**Student:** A hot wire at 1200 K decomposes a triiodide vapour at 1 bar. How does the decomposed fraction $x$ respond if I lower the pressure, heat the wire or add argon?

**Lecturer:** Take a model triiodide MI₃, with the stoichiometry of BI₃ but assumed thermochemistry: $\Delta H^\circ=$ 300 kJ/mol and $\Delta S^\circ=$ 150 J/(mol K), both constant. The ideal gas starts as pure MI₃ and reaches equilibrium with pure solid M at the wire temperature. Atomic iodine is the sole gaseous product:

$$\mathrm{MI_3(g)=M(s)+3\,I(g)},\qquad K=e^{-\Delta H^\circ/RT+\Delta S^\circ/R}.$$

Pressures are in units of 1 bar. For a halide MXₙ, one mole leaves $1-x$ of halide and $nx$ of atoms, so at total pressure $P$

$$K=\frac{(nx)^nP^{\,n-1}}{(1-x)[1+(n-1)x]^{n-1}}.$$

For $nx\ll1$ the denominator tends to 1, and

$$x=\frac1n\left[\frac{K}{P^{\,n-1}}\right]^{1/n}.$$

With $n=3$, the starting fraction is 0.605 %.

**Student:** Then I cut $P$ to one eighth. Less gas, less iodine, so $x$ should fall.

**Lecturer:** You are mixing up two quantities. One gas molecule becomes three atoms, so lower pressure favours decomposition: $x$ rises. Since $x\propto P^{-2/3}$, the factor is $8^{2/3}=4$. The iodine pressure, $3xP=(KP)^{1/3}$, does fall, by a factor of 2.

**Student:** Now I restore the pressure and heat the wire to 1250 K. The reaction is endothermic, so $x$ rises. $K$ grows by a factor of 3.33, and so must $x$.

**Lecturer:** The sign is right, the size is not. Three atoms enter the equilibrium constant, so $x$ follows the cube root of $K$. At fixed $P$,

$$-R\,\frac{d\ln x}{d(1/T)}=\frac{\Delta H^\circ}{3}.$$

The apparent enthalpy is 100 kJ/mol, and $x$ grows by a factor of 1.49.

**Student:** Last change: back to 1200 K and 1 bar in total, but seven eighths of the feed is argon. Argon doesn't react, so nothing happens.

**Lecturer:** It doesn't react, but at fixed total pressure it dilutes the triiodide. Let $y$ be the triiodide fraction of the feed. The balance becomes

$$K=\frac{27x^3(yP)^2}{(1-x)(1+2yx)^2}.$$

At small conversion $yP$ replaces $P$. With $y=1/8$, $x$ again rises fourfold.

**Student:** And if I add the argon to a closed vessel of fixed volume, with the gas held at the wire temperature?

**Lecturer:** Then you are right. The partial pressures of MI₃ and I stay as they were and still satisfy $K$, so $x$ does not change.

**Student:** You dropped the denominator every time. Does that spoil the factors?

**Lecturer:** Solve the full balances and compare:

| Condition | $x$, small conversion (%) | $x$, full balance (%) |
|---|---:|---:|
| Start | 0.605 | 0.609 |
| One eighth of the pressure | 2.42 | 2.48 |
| Hotter wire | 0.903 | 0.912 |
| Argon at fixed total pressure | 2.42 | 2.41 |

All three changes raise $x$ in both columns. Dilution and lower pressure share one small-conversion value, but their full balances differ because argon changes the term for the growth in gas amount.

The full balances leave the small-conversion line on opposite sides as $yP$ becomes small: lowering the pressure gives a larger $x$ than the line, adding argon a smaller one. The curves show $x$ against $yP$ at 1200 K, with $y=1$ for the undiluted vapour and the total pressure held at 1 bar for the argon mixture.

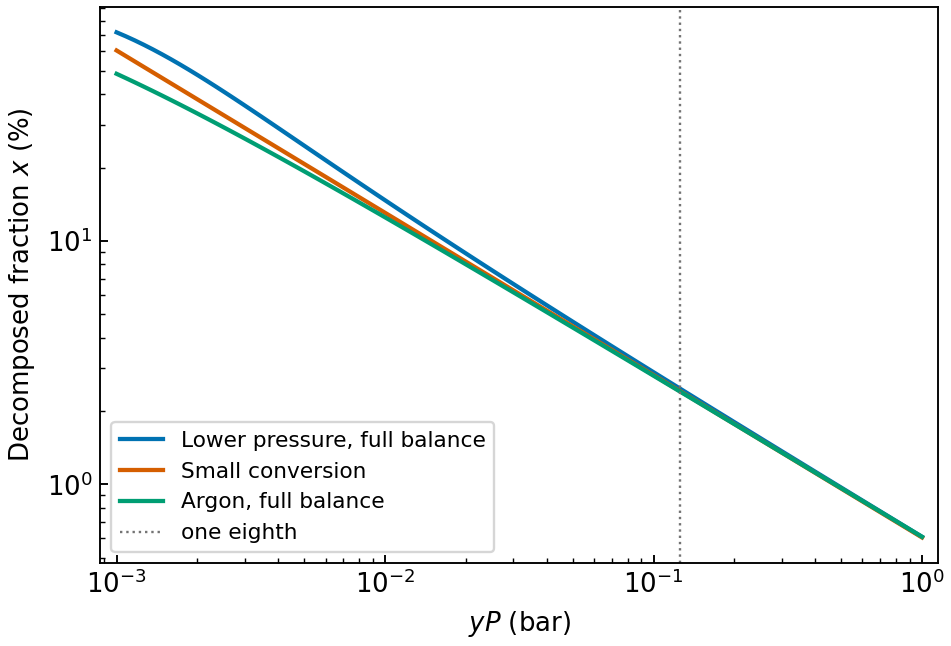

